# Three formulas for a mode amplitude at 300 K

A harmonic mode of angular frequency $\omega$ has the mean-square amplitude $g(\omega)=\frac{\hbar}{2\omega}\coth\frac{\hbar\omega}{2k_BT}$, in mass-weighted coordinates. The figure divides three simpler expressions by this exact result. A curve inside the grey band is within 5% of it.

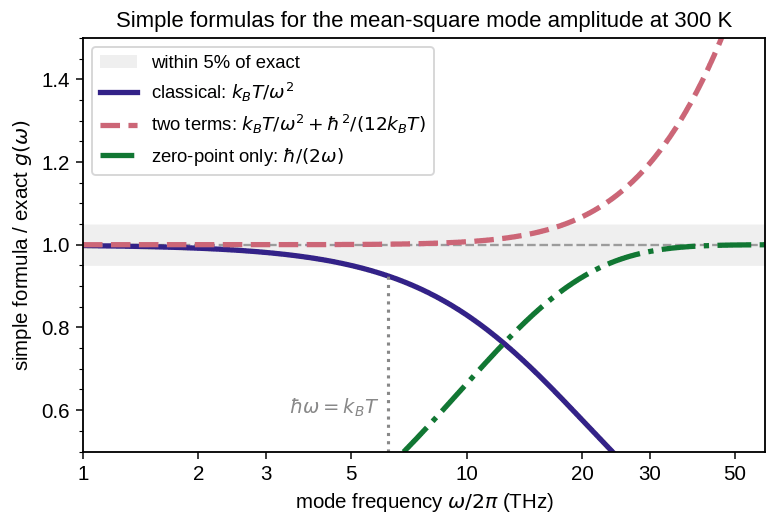

**1. Which formula serves which frequencies, if 5% is good enough?**

Follow each curve to the edge of the band. The classical formula holds up to about 5 THz and the two-term formula up to about 18 THz. The zero-point formula takes over from about 23 THz. The added term $\hbar^2/(12k_BT)$ contains no frequency, yet it extends the usable range more than threefold.

**2. Where do these limits lie at 100 K?**

Each ratio depends only on $\hbar\omega/k_BT$. Cooling to a third of the temperature therefore divides every limiting frequency by three, and on the logarithmic axis all three curves slide left without changing shape. The classical formula now serves only up to about 1.7 THz, while zero-point motion alone suffices from about 8 THz.

**3. At 300 K, none of the curves is in the band between 18 and 23 THz. Can the formulas drawn still give 5% accuracy there?**

Yes: average the two-term and zero-point results. In this window the salmon curve lies above 1 and the green curve below it, so their errors partly cancel. At 18 THz the ratios are about 1.05 and 0.89, with mean 0.97. At 23 THz they are about 1.10 and 0.95, with mean just above 1.02. The average thus stays within about 3% across the gap. It is a local interpolation: follow the green curve down to 10 THz and the cancellation is gone.

**4. An atom's displacement comes from two modes, at 2 and 20 THz, with equal eigenvector weights. Is the classical formula acceptable for the total at 300 K?**

Judged by the 20 THz mode alone, no: read the blue curve there and call the ratio $r$. But the total adds amplitudes, and classically these go as $1/\omega^2$, so the two contributions stand as 100 to 1. Dividing each by its own ratio gives the exact total in the same units:

$$\frac{100}{0.99}+\frac{1}{r}.$$

With your value of $r$, this comes to nearly 103, against 101 classically. The total is only about 2% low.

The 5 THz limit is therefore a sufficient condition for a sum over modes, not a necessary one. If every mode lies below it, the total is within 5%, because all contributions are positive. Stiffer modes may lie far outside the band, provided that soft modes carry most of the displacement. For an atom whose motion is mainly in the stiff mode, that protection disappears, and the error approaches $1-r$.